In the **quasiclassical trajectory method**, quantum mechanics sets the starting energies of a molecule and classical mechanics does the rest. Each vibration receives its zero-point energy and a random phase, and Newton's equations then move the atoms. Nothing in those equations reserves the zero-point energy for the vibration that received it. The example is a model molecule A–B–C, confined to a line, with three atoms of 1 u, a stiff harmonic bond AB and a weak Morse bond BC of depth $D=0.20$ eV.

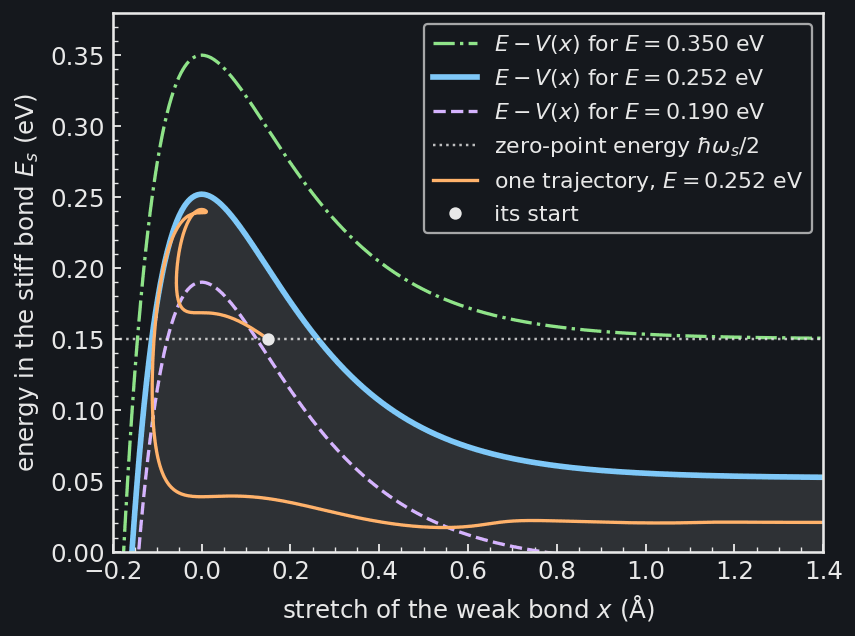

**Reading the diagram.** The total energy $E$ is the sum of the stiff-bond energy $E_s$, the potential energy $V(x)$ of the weak bond at stretch $x$, and the kinetic energy of C relative to AB. Since that kinetic energy cannot be negative, $E_s$ can never exceed $E-V(x)$. The thick blue curve is therefore a ceiling for the orange trajectory, and the vertical gap between them is the kinetic energy.

**Setting 1: the starting energies.** The stiff bond starts with 0.150 eV and the weak bond with 0.102 eV, which gives the blue ceiling. Changing the total shifts the ceiling up or down without changing its shape. Its height far to the right, $E-D$, decides what can happen:

- On the purple curve, the ceiling meets the horizontal axis. The stretch at that point is the largest the weak bond can reach, so it cannot break.
- On the blue curve, the way out is open, but only below the dotted line. Any fragment AB that leaves has less than its zero-point energy.
- On the green curve, the ceiling levels off at the dotted line. This is the quantum threshold, the lowest energy at which AB can leave with its zero-point energy intact.

At the blue energy, then, classical mechanics allows a dissociation that quantum mechanics forbids.

**Setting 2: the phases.** The phase of the weak bond selects a starting point on the dotted line beneath the blue ceiling, and a direction of motion. The phase of the stiff bond divides its 0.150 eV between stretching and motion. That choice leaves the white dot where it is, yet it affects whether the path first climbs or falls.

**Setting 3: the coupling.** With the coupling switched off, $E_s$ would stay constant. The trajectory would run back and forth along the dotted line between its two intersections with the blue curve, and the bond would survive. With coupling, the energy changes at the rate

$$\frac{dE_s}{dt}=\gamma\,\dot r\,\frac{dV}{dx},$$

where $r$ is the stretch of the stiff bond and $\gamma=0.5$ follows from the masses. At $x=0$ the weak bond exerts no force, so the orange path crosses that line horizontally. The long descent lies to the left of it, where the weak bond is compressed and $dV/dx<0$. Falling energy there means $\dot r>0$: the stiff bond is lengthening against the push of its compressed neighbour. In this trajectory, the decisive transfer takes place before the final stretch begins.

**Balancing the account.** To break, the weak bond needs $0.200-0.102\approx0.10$ eV more than it started with. Between the white dot and the right edge, the stiff bond gives up about 0.13 eV. The remaining 0.03 eV must carry the fragments apart, and it can be checked as the final gap between the orange and blue curves.

**Consequences for use.** The path shown is typical in its outcome: of 1000 trajectories with this total energy and random phases, 99.9% broke within 3 ps. Two simple remedies each have a cost. Starting the stiff bond with only 0.088 eV gives the purple ceiling and prevents breaking, but abandons the correct zero-point energy. Discarding products whose $E_s$ lies below the dotted line removes every false dissociation at the blue energy, but does not restore the bound molecules those trajectories should have represented.

The model's weak bond is unusually shallow for its vibrational frequency, and its two frequencies are close together. Its breaking times therefore do not carry over to ordinary molecules, where a large frequency mismatch can make the leak much slower.